# Auger decay and Auger heating of carriers in germanium

## Question

A short light pulse fills germanium uniformly with $N_0$ electron–hole pairs per volume. The pairs recombine by the Auger process, and the carriers cool to the lattice. Find

1. the pair density $N(t)$,
2. the carrier temperature $T_e$ just after the pulse,
3. the excess $T_e-T_l$ over the lattice temperature that Auger heating maintains,
4. the time on which the gap energy reaches the lattice.

Derive the results by two different methods, state what each assumes, and evaluate them.

**Data.** The density is $N_0=$ 10²⁰ cm⁻³, the photon energy $h\nu=$ 1.55 eV and the lattice temperature $T_l=$ 300 K. The gap is $E_g=$ 0.66 eV (compiled value at 300 K, Wing 2021). The Auger coefficient $C=$ 10⁻³¹ cm⁶/s and the energy relaxation time $\tau_E=$ 1 ps are assumed parameters, so the numerical results belong to a model of germanium.

## Model and conventions

- $N$ is the density of electrons and equally that of holes. $C$ is the sum of the coefficients of the electron–electron–hole and electron–hole–hole processes. Each event removes one pair, and no other process changes $N$ after the pulse.
- Electrons and holes share one temperature $T_e$. Both are first treated as classical gases with parabolic bands; Fermi statistics follow in the last section.
- An Auger event conserves the energy of the carriers: the energy of the lost pair passes to a third carrier, which shares it with the others at once.
- The excess of the carriers' kinetic energy over its value at $T_l$ passes to the lattice with the time constant $\tau_E$.
- $T_l$, $E_g$, $C$ and $\tau_E$ are constant.
- The pulse is short compared with $\tau_E$ and with the Auger time. Each photon creates one pair, and there are no carriers before the pulse.

Two abbreviations are used:

$$a=\tau_E C N^2,\qquad a_0=\tau_E C N_0^2 .$$

The heating result is derived to leading order in $a_0\ll 1$.

## Derivation 1: rate equation and energy balance

**Density.** With three carriers taking part in each event and equal densities of electrons and holes,

$$\frac{dN}{dt}=-CN^3. \tag{1}$$

Separating the variables and integrating from $N_0$ at $t=0$ gives

$$\int_N^{N_0}\frac{dN'}{N'^3}=\frac12\left(\frac1{N^2}-\frac1{N_0^2}\right)=Ct .$$

Solving for $N$,

$$N(t)=\frac{N_0}{\sqrt{1+2CN_0^2t}} . \tag{2}$$

**Initial temperature.** A classical carrier has the mean kinetic energy $\tfrac32k_BT_e$, so a pair has $3k_BT_e$. The energy density of the carriers is

$$U=N\,(E_g+3k_BT_e). \tag{3}$$

The pulse supplies $U(0)=N_0h\nu$. Hence

$$T_e(0)=\frac{h\nu-E_g}{3k_B}. \tag{4}$$

**Heating.** Auger events leave $U$ unchanged, so $U$ falls through the loss to the lattice:

$$\frac{dU}{dt}=-\frac{3Nk_B(T_e-T_l)}{\tau_E}. \tag{5}$$

The product rule applied to (3), with (1), gives

$$\frac{dU}{dt}=-CN^3(E_g+3k_BT_e)+3Nk_B\frac{dT_e}{dt}.$$

Equating this to (5) and dividing by $3Nk_B$,

$$\frac{dT_e}{dt}=CN^2\,\frac{E_g+3k_BT_e}{3k_B}-\frac{T_e-T_l}{\tau_E}. \tag{6}$$

The first term on the right is the Auger heating. It contains the kinetic energy $3k_BT_e$ as well as the gap, because the energy of the lost pair is shared among fewer carriers.

Setting the right side to zero gives the quasi-steady excess

$$T_e-T_l=\tau_E CN^2\,\frac{E_g+3k_BT_e}{3k_B}. \tag{7}$$

Since $T_e$ stands on both sides, (7) is solved for it:

$$T_e=T_*\equiv T_l+\frac{a}{1-a}\,T_1,\qquad T_1=\frac{E_g}{3k_B}+T_l . \tag{8}$$

**Why the derivative may be dropped.** Let $\delta=T_e-T_*$. Equation (6) becomes

$$\frac{d\delta}{dt}=-\frac{1-a}{\tau_E}\,\delta-\frac{dT_*}{dt}.$$

From (1), $da/dt=-2CN^2a$, so

$$-\frac{dT_*}{dt}=\frac{2CN^2a\,T_1}{(1-a)^2}.$$

This source is positive and falls with time, and $\delta$ decays at a rate of at least $(1-a_0)/\tau_E$. Once the initial transient has died out, $\delta$ therefore lies between zero and

$$\frac{2a_0^2\,T_1}{(1-a_0)^3}.$$

The excess itself is of first order in $a_0$ at fixed $CN_0^2t$, and the correction is of second order. This justifies (7) to leading order.

**Energy to the lattice.** Inserting (7) in (5), the power density received by the lattice is

$$P=CN^3(E_g+3k_BT_e).$$

The relaxation time has cancelled. The gap energy still stored is $NE_g$, and its share of $P$ is $CN^3E_g$. Their ratio is the time

$$t_A(N)=\frac{NE_g}{CN^3E_g}=\frac1{CN^2}. \tag{9}$$

This time grows as $N$ falls, so the decay is not exponential. By (2), the fraction of the initial gap energy released by time $t$ is

$$1-\frac{N}{N_0}=1-\frac1{\sqrt{1+2CN_0^2t}},$$

which reaches one half at $t=3/(2CN_0^2)$.

## Derivation 2: counting events and adding heat pulses

This route uses neither the differential equation for $N$ nor that for $T_e$. It follows single Auger events in a volume $V$.

**Density.** When $V$ holds $k$ pairs, let the next event occur with the probability per time

$$V\,C\left(\frac kV\right)^3=\frac{Ck^3}{V^2}.$$

The mean waiting time is $V^2/(Ck^3)$. The mean time for the number of pairs to fall from $n_0$ to $m$ is the sum

$$t=\frac{V^2}{C}\sum_{k=m+1}^{n_0}\frac1{k^3}.$$

Because $1/k^3$ decreases with $k$, the sum lies between two integrals:

$$\int_{m+1}^{n_0+1}\frac{dx}{x^3}<\sum_{k=m+1}^{n_0}\frac1{k^3}<\int_m^{n_0}\frac{dx}{x^3}.$$

Now let $V$ grow at fixed $N_0=n_0/V$ and $N=m/V$. After multiplication by $V^2$, both bounds tend to the same limit, and

$$t=\frac1{2C}\left(\frac1{N^2}-\frac1{N_0^2}\right). \tag{10}$$

The waiting times are independent and exponentially distributed, so their variances add:

$$\sum_{k=m+1}^{n_0}\frac{V^4}{C^2k^6}<\frac{V^4}{5C^2m^5}=\frac1{5C^2VN^5}.$$

This vanishes for large $V$. The time is then sharp, and solving (10) for $N$ gives (2).

**Initial temperature.** The kinetic energy $\varepsilon$ of a pair is a sum of six squares of momentum components. The momentum-space volume below $\varepsilon$ grows as $\varepsilon^3$, so the normalised thermal distribution is

$$p(\varepsilon)=\frac{\varepsilon^2e^{-\varepsilon/k_BT_e}}{2(k_BT_e)^3},\qquad \int_0^\infty\varepsilon\,p(\varepsilon)\,d\varepsilon=3k_BT_e .$$

Each photon leaves $h\nu-E_g$ as kinetic energy of its pair. Collisions among the carriers conserve the total, so the mean remains $h\nu-E_g$, and (4) follows.

**One heat pulse.** Let $K$ be the kinetic energy density and

$$X=K-3Nk_BT_l$$

its excess over the value at lattice temperature. In an Auger event the stored gap energy falls by $E_g$, so the kinetic energy in $V$ rises by $E_g$. The reference energy falls by $3k_BT_l$, because one pair is gone. Each event therefore adds $E_g+3k_BT_l$ to the excess energy in $V$.

Between events the excess decays as $e^{-t/\tau_E}$. The decay is linear, so the contributions of different events add. With $CN^3(s)\,ds$ events per volume during $ds$,

$$X(t)=X(0)e^{-t/\tau_E}+(E_g+3k_BT_l)\,I(t), \tag{11}$$

$$I(t)=\int_0^tCN^3(s)\,e^{-(t-s)/\tau_E}\,ds .$$

**Bounds on the sum of pulses.** Since $N(s)\ge N(t)$ for $s\le t$,

$$I\ge\tau_ECN^3(t)\left(1-e^{-t/\tau_E}\right).$$

For the upper bound, integrate by parts. By (2), the derivative of $CN^3$ is $-3C^2N^5$, so

$$I=\tau_ECN^3(t)-\tau_ECN_0^3e^{-t/\tau_E}+3\tau_E\int_0^tC^2N^5(s)\,e^{-(t-s)/\tau_E}ds .$$

The second term is negative. In the last one, $C^2N^5\le CN_0^2\cdot CN^3$, so that term is at most $3a_0I$. For $a_0<1/3$,

$$I\le\frac{\tau_ECN^3(t)}{1-3a_0}. \tag{12}$$

After the transients, and for $a_0\ll1$, the two bounds meet at $I=\tau_ECN^3$. Since $X=3Nk_B(T_e-T_l)$,

$$T_e-T_l=\tau_ECN^2\,\frac{E_g+3k_BT_l}{3k_B}. \tag{13}$$

Replacing $T_l$ by $T_e$ on the right changes the result by $a(T_e-T_l)$, which is of second order. Equations (13) and (7) therefore agree to leading order.

**Energy to the lattice.** Of the heat released at time $s$, the fraction $1-e^{-(t-s)/\tau_E}$ has reached the lattice by time $t$. The gap energy delivered per volume is

$$Q_g(t)=E_g\left[N_0-N(t)-I(t)\right].$$

By (12), $I/N_0\le a_0/(1-3a_0)$. For small $a_0$ the delivery thus follows the recombination, whose time is the mean life of a pair at density $N$: the density divided by the event rate, $N/(CN^3)=1/(CN^2)$. This is (9).

## What each route assumes

**Both routes** use the premises listed under "Model and conventions" and $a_0\ll1$.

**Derivation 1** treats $N$ and $T_e$ as smooth functions of time. It needs a carrier temperature at every instant, and it drops $dT_e/dt$ after bounding the lag.

**Derivation 2** assumes that the next event depends on the present number of pairs alone, and that $V$ holds many pairs. It needs the linear decay of the excess energy to add the pulses. A temperature enters when $X$ is converted to $T_e-T_l$.

## Evaluation with classical carriers

The expansion parameter is $a_0=$ 0.00100.

| Quantity | Formula | Value |
|---|---|---|
| Auger time at $N_0$ | $1/(CN_0^2)$ | 1.00 ns |
| Time for half the pairs to recombine | $3/(2CN_0^2)$ | 1.50 ns |
| Initial carrier temperature | (4) | 3440 K |
| Quasi-steady excess at $N_0$ | (8) | 2.86 K |

By $t=1/(CN_0^2)$, a fraction of 42.3 % of the pairs has recombined.

The heat left by the pulse sets the temperature first. Its part in (11) has fallen to the Auger level $a_0N_0(E_g+3k_BT_l)$ at

$$t_x=\tau_E\ln\frac{h\nu-E_g-3k_BT_l}{a_0(E_g+3k_BT_l)},$$

which is 7.00 ps. At that time 99.3 % of the pairs remain. The pulse's part of the excess kinetic energy over the value at $T_l$ thus falls to the Auger level within picoseconds, while most of the gap energy is still stored in the pairs.

The fraction of the initial energy that remains is plotted against time for the pulse's part of the excess kinetic energy, $e^{-t/\tau_E}$, and for the stored gap energy, $N/N_0$, with $N_0=$ 10²⁰ cm⁻³, $C=$ 10⁻³¹ cm⁶/s and $\tau_E=$ 1 ps. The kinetic part is gone before the gap energy has fallen noticeably. The gap energy reaches one half only at 1.50 ns and then declines slowly.

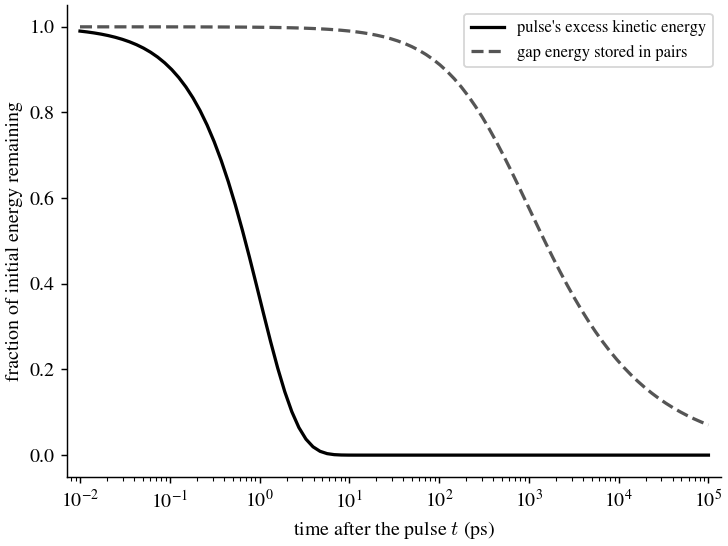

## Correction for Fermi statistics

The classical energy $3k_BT_e$ must be checked at this density. Take parabolic bands with an assumed density-of-states mass $m$ of 0.4 free-electron masses for electrons and for holes. With $\eta$ the Fermi level of either carrier, measured from its band edge into the band in units of $k_BT$,

$$N=2\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}F_{1/2}(\eta),\qquad w=3k_BT\,\frac{F_{3/2}(\eta)}{F_{1/2}(\eta)},$$

$$F_j(\eta)=\frac1{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{e^{x-\eta}+1}.$$

Here $w$ is the mean kinetic energy of a pair. At $T_l$ and $N_0$ the first relation gives $\eta=$ 7.49, so the Fermi levels lie inside the bands. The energy $w$ is 0.252 eV, against the classical 0.0776 eV.

The initial temperature now follows from $w=h\nu-E_g$. For the quasi-steady state, $U=N(E_g+w)$ is differentiated at constant $T_e$. Since $dF_j/d\eta=F_{j-1}$,

$$\left.\frac{\partial(Nw)}{\partial N}\right|_{T_e}=3k_BT_e\,\frac{F_{1/2}(\eta)}{F_{-1/2}(\eta)} .$$

The balance with the loss $N[w(N,T_e)-w(N,T_l)]/\tau_E$ then reads

$$w(N,T_e)-w(N,T_l)=\tau_ECN^2\left[E_g+3k_BT_e\frac{F_{1/2}(\eta)}{F_{-1/2}(\eta)}\right]. \tag{14}$$

For $\eta\to-\infty$ all $F_j$ tend to $e^\eta$, and (14) returns to (7).

| Quantity at $N_0$ | Classical | Fermi statistics |
|---|---|---|
| Initial carrier temperature | 3440 K | 3190 K |
| Quasi-steady excess | 2.86 K | 9.94 K |

The initial temperature changes by less than a tenth. The quasi-steady excess more than doubles, so at this density (14) replaces (7) in the model. The density law (2) and the time $1/(CN^2)$ follow from the event rate and keep their form.

**Answer.** The pair density follows $N=N_0/\sqrt{1+2CN_0^2t}$. For classical carriers the temperature starts at $(h\nu-E_g)/(3k_B)$ and settles to the excess (7); for the dense model evaluated here the Fermi values in the last table apply. The gap energy reaches the lattice on the time $1/(CN^2)$, which is 1.00 ns at the initial density.